# Solution key: the cascade-energy assumption in the Sigmund–Thompson spectrum

## Question

Silicon is sputtered by Ar⁺ ions of energy $E_0=$ 5 keV. The Sigmund–Thompson spectrum of the sputtered atoms is

$$f_0(E)=\frac{2UE}{(E+U)^3},$$

where $E$ is the kinetic energy outside the solid and $U$ the surface binding energy. $f_0$ counts emitted atoms per unit energy, summed over emission directions, and is normalised to one on $0<E<\infty$.

Find where the derivation assumes that emitted energies lie far below the largest recoil energy. Drop that assumption, derive the first correction, and evaluate it for the peak, the median and the mean.

**Model.**

1. An ion of energy $E_0$ creates primary recoils of energy $T$ with a spectrum $C\,T^{-3/2}$ for $0<T<T_m$, where $T_m$ is the energy transferred in a head-on elastic collision.
2. A primary of energy $T$ produces an isotropic internal flux $K\,T/E_i^2$ per unit energy at $E_i<T$, and none at $E_i>T$.
3. The surface is a planar barrier of height $U$, which acts on the normal motion.

$C$ and $K$ do not depend on $T$ or $E_i$. The masses are 39.95 amu for Ar and 28.09 amu for Si. The binding energy is an assumed model parameter, $U=$ 5 eV.

## Solution

### (a) Where the assumption enters

A primary feeds the internal energy $E_i$ if $T>E_i$. The total internal flux is therefore

$$\Phi(E_i)=\int_{E_i}^{T_m}\frac{C}{T^{3/2}}\,\frac{KT}{E_i^2}\,dT
=\frac{2CK\sqrt{T_m}}{E_i^2}\left(1-\sqrt{\frac{E_i}{T_m}}\right).$$

**The assumption is $E_i\ll T_m$.** It replaces the bracket by 1 and leaves $\Phi\propto E_i^{-2}$.

An atom escapes if its normal energy exceeds the barrier, $E_i\cos^2\theta_i>U$. The limiting angle obeys $\sin^2\theta_c=(E_i-U)/E_i$. An isotropic flux crosses the surface plane with weight $\cos\theta_i$, so the escaping part is proportional to

$$\int_0^{\theta_c}\cos\theta_i\sin\theta_i\,d\theta_i=\frac{E_i-U}{2E_i}=\frac{E}{2(E+U)},\qquad E=E_i-U.$$

Multiplication by $\Phi\propto(E+U)^{-2}$ gives $E/(E+U)^3$, and normalisation gives $f_0$.

### (b) The spectrum without the assumption

Define

$$x=\frac EU,\qquad \delta=\sqrt{\frac{U}{T_m}},\qquad L=\ln\frac{T_m}{U}=-2\ln\delta .$$

Keeping the bracket gives the normalised density in $x$

$$g(x)=\frac{1}{Z}\,\frac{2x}{(1+x)^3}\left(1-\delta\sqrt{1+x}\right),\qquad 0<x<\frac1{\delta^2}-1 .$$

With $y=1+x$, the normalisation is

$$Z=2\int_1^{1/\delta^2}\frac{y-1}{y^3}\left(1-\delta\sqrt y\right)dy
=1-\frac{8\delta}{3}+2\delta^2-\frac{\delta^4}{3}.$$

At fixed $x$, expansion to first order in $\delta$ yields

$$\boxed{g(x)=\frac{2x}{(1+x)^3}\left[1+\delta\left(\frac83-\sqrt{1+x}\right)\right]+O(\delta^2)}$$

The correction is positive for $E<55U/9$ and negative above. It moves weight from fast atoms to slow ones.

### (c) Peak and median

**Peak.** The logarithmic derivative of $g$ vanishes when

$$\frac1x-\frac3{1+x}-\frac{\delta}{2\sqrt{1+x}}=O(\delta^2).$$

At $\delta=0$ the root is $x=1/2$, where the first two terms together have slope $-8/3$. Hence

$$E_{\rm peak}=U\left(\frac12-\frac{\sqrt6}{16}\,\delta\right)+O(\delta^2).$$

**Median.** Integrating $g$ from 0 to $x$ gives the cumulative distribution

$$G(x)=\frac1Z\left[\frac{x^2}{(1+x)^2}-\delta\left(\frac83-\frac4{\sqrt{1+x}}+\frac4{3(1+x)^{3/2}}\right)\right].$$

At $\delta=0$, $G=1/2$ gives $x_0=1/(\sqrt2-1)=1+\sqrt2$. Put $y_0=1+x_0=2+\sqrt2$. The density there is $2x_0/y_0^3=\sqrt2/y_0^2$. Dividing the first-order change of $G$ at $x_0$ by this density gives

$$E_{\rm med}=U\left(1+\sqrt2-c\,\delta\right)+O(\delta^2),\qquad
c=\frac{2\sqrt2}{3}\left(3y_0^{3/2}-y_0^{1/2}-y_0^2\right)=5.11.$$

### (d) Mean

The mean of $f_0$ diverges logarithmically, so the uncorrected treatment needs a sharp cutoff $E_m$. Take $E_m=T_m-U$, the largest energy an atom can have outside. The mean of the truncated and renormalised $f_0$ is

$$\bar E_{\rm sharp}=U\,\frac{2L-3+4\delta^2-\delta^4}{(1-\delta^2)^2}
\;\longrightarrow\;2U\left(\ln\frac{E_m}{U}-\frac32\right)\quad(E_m\gg U).$$

The fixed-$x$ expansion in (b) cannot be used for the mean: the integral extends to $1+x=1/\delta^2$, where $\delta\sqrt{1+x}=1$. The full factor must be integrated. Its second term subtracts

$$2\delta\int_1^{1/\delta^2}\frac{(y-1)^2}{y^{5/2}}\,dy
=4-\frac{32\delta}{3}+8\delta^2-\frac{4\delta^4}{3}$$

from the numerator $2L-3+4\delta^2-\delta^4$. Therefore

$$\bar E=\frac{2U}{Z}\left(L-\frac72+\frac{16\delta}{3}-2\delta^2+\frac{\delta^4}{6}\right).$$

Expanding $1/Z$, with $L$ kept as it stands, gives

$$\boxed{\bar E\simeq2U\left[L-\frac72+\frac{8\delta}{3}\left(L-\frac32\right)\right]}$$

up to terms of order $U\delta^2L$ and $U\delta^2$. As $\delta\to0$, the difference $\bar E-\bar E_{\rm sharp}$ tends to $-4U$. The peak and median shifts vanish in this limit, but the shift of the mean does not.

### (e) Size of the correction for 5 keV Ar⁺ on silicon

Energy and momentum conservation in a head-on collision give

$$T_m=\frac{4M_1M_2}{(M_1+M_2)^2}E_0=4850\ \text{eV},\qquad \delta=0.0321.$$

The column "full factor" uses $g$ without expansion. Its peak solves $2-4x=\delta\sqrt{1+x}\,(2-3x)$ near $x=1/2$, and its median solves $G(x)=1/2$. The uncorrected mean is $\bar E_{\rm sharp}$.

| Quantity | Uncorrected (eV) | First correction (eV) | Full factor (eV) | Reduction, full factor (%) |
|---|---|---|---|---|
| Peak | 2.500 | 2.475 | 2.475 | 1.01 |
| Median | 12.07 | 11.25 | 11.27 | 6.60 |
| Mean | 53.90 | 38.37 | 38.70 | 28.2 |

The relative reduction grows from peak to median to mean. At $E=$ 100 eV the factor $1-\sqrt{(E+U)/T_m}$, before renormalisation, removes 14.7 % of the internal flux that the $E_i^{-2}$ law would supply.

These values belong to the model with the assumed $U$. Within it, dropping $E_i\ll T_m$ lowers the peak by 0.0253 eV, the median by 0.796 eV and the mean by 15.2 eV.

The ion energy $E_0$ is varied in the figure, which shows the relative reductions of peak, median and mean by the full factor for Ar⁺ on silicon with $U=$ 5 eV held fixed. The reductions of the peak and the median fall steadily with increasing $E_0$, nearly in proportion to $\delta\propto E_0^{-1/2}$. That of the mean falls much more slowly and remains the largest throughout.

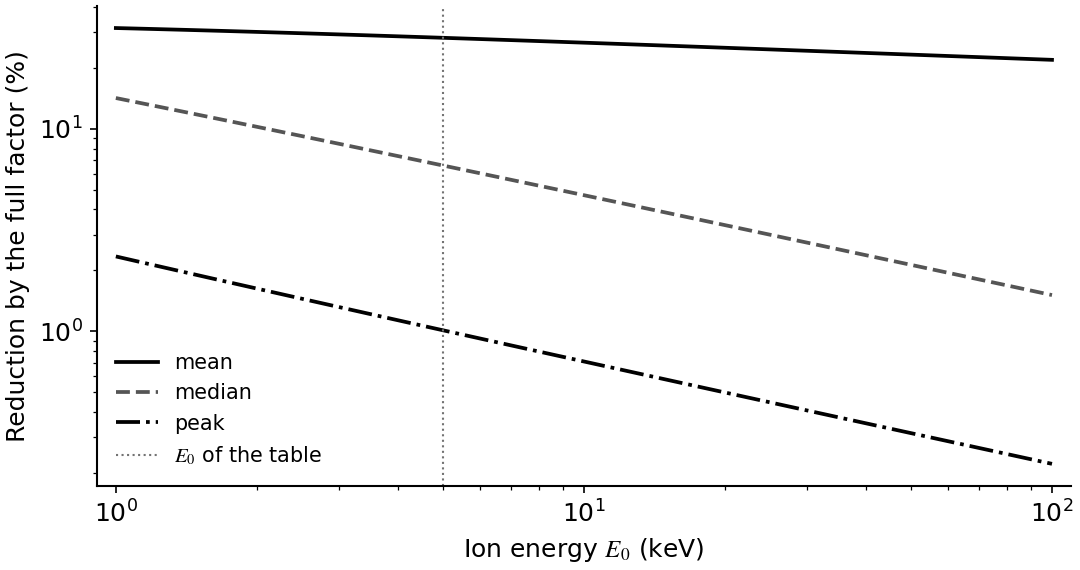

